# How to read a map with two families of lines

Some figures show where you are among many possible cases, not how one quantity changes. This one maps the loss of oxygen atoms on the wall of a plasma chamber. The wall is quartz, except for one metal disc. An atom hitting quartz has a chance of $10^{-4}$ of being lost; for metal the chance is $\gamma_m$. These are rough magnitudes, and real surfaces vary.

**Step 1: a point is a wall.** Across, you choose the fraction $f_m$ of the wall that is metal. Upwards, you choose $\gamma_m$. Both scales are logarithmic, so equal distances mean equal factors. Each marker is one complete choice of wall.

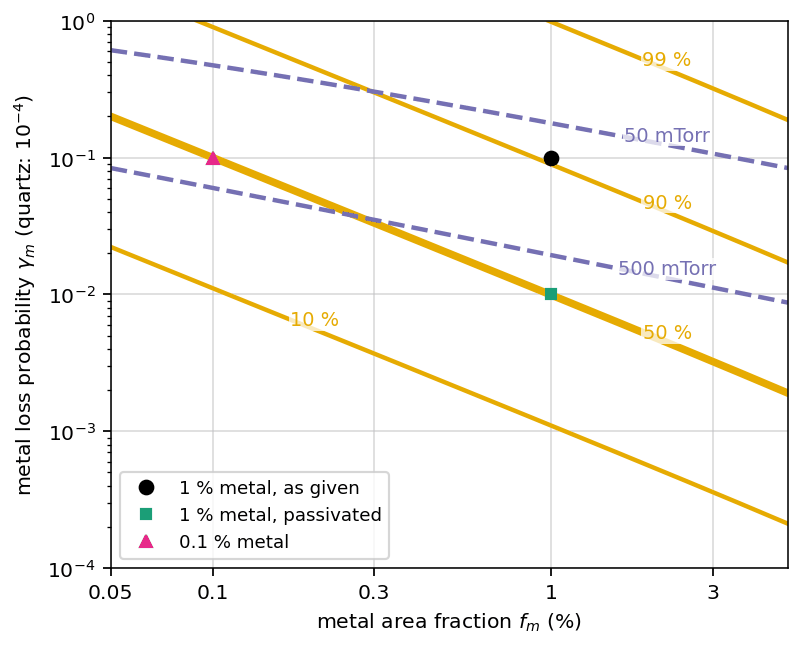

**Step 2: a solid line joins walls with the same result.** Its label is the metal's share of all wall loss, provided that atoms arrive equally often on every part of the wall. Slide along the thick line from the triangle to the square and read the factor by which each coordinate changes. The two factors cancel, because the metal's loss depends on the product $f_m\gamma_m$. On logarithmic axes, a constant product is a straight falling line.

**Step 3: the spacing shows what a change costs.** The solid lines are almost evenly spaced, although their labels are not. Turn the labels into metal-to-quartz ratios: 10 % is 1:9, 50 % is 1:1, 90 % is 9:1 and 99 % is 99:1. Each step multiplies the ratio by about ten. The black dot lies just above the 90 % line, so its ratio is slightly more than 9:1; the product formula gives about 10:1.

**Step 4: a dashed line marks where an assumption gives way.** In a dense gas, atoms must diffuse to the metal, which can use them up faster than they arrive. On a dashed line, an estimate for this chamber (30 cm wide, 20 cm high, at 300 K) puts the density at the metal at half its value far away. Above the line the metal is starved further; below it, supply recovers gradually. Higher pressure slows diffusion, which moves the line down.

**Step 5: compare the slopes.** From the left edge to the right, the metal area grows a hundredfold. Read how far the thick solid line falls over that distance, then the lower dashed one. The dashed line falls by only the square root of the other factor. The disc's appetite grows with its area, but diffusion supplies it in proportion to its radius. Lines with different slopes must cross somewhere, so walls on one solid line can differ in how well they are supplied.

**Step 6: use both families together.** Take the black dot at 500 mTorr. Read its height and the height of the 500 mTorr line directly below it, and divide the first by the second. Call the result $R$. For loss probabilities well below 1, the density at the metal is reduced to about

$$\frac{1}{1+R}$$

of its distant value. Multiply the 10:1 ratio from Step 3 by this fraction. You should get less than 2:1, a metal share of a little over 60 %. Solving the diffusion equation for the whole chamber gives about 56 %, uncertain by a few points because the diffusion coefficient is rough. The quick estimate is generous because it collects atoms on a hemisphere, which has twice the area of the flat disc.

**Step 7: ask the map a new question.** Suppose you want to weaken the metal's influence, starting from the black dot. You can make the surface ten times less reactive (the square) or the disc ten times smaller in area (the triangle). Both moves end on the same solid line. Now check on which side of the 500 mTorr line each one lands.

Repeat Step 6 for both, starting from 1:1. One share comes out near 40 %, the other just above a quarter. The smaller disc takes less: its appetite has dropped tenfold, but so has its area, and its supply per unit area has improved only about threefold. The less reactive disc keeps its full radius for collecting atoms while demanding a tenth as many. With plentiful supply the two changes are equivalent; at 500 mTorr, shrinking the metal protects the atoms better.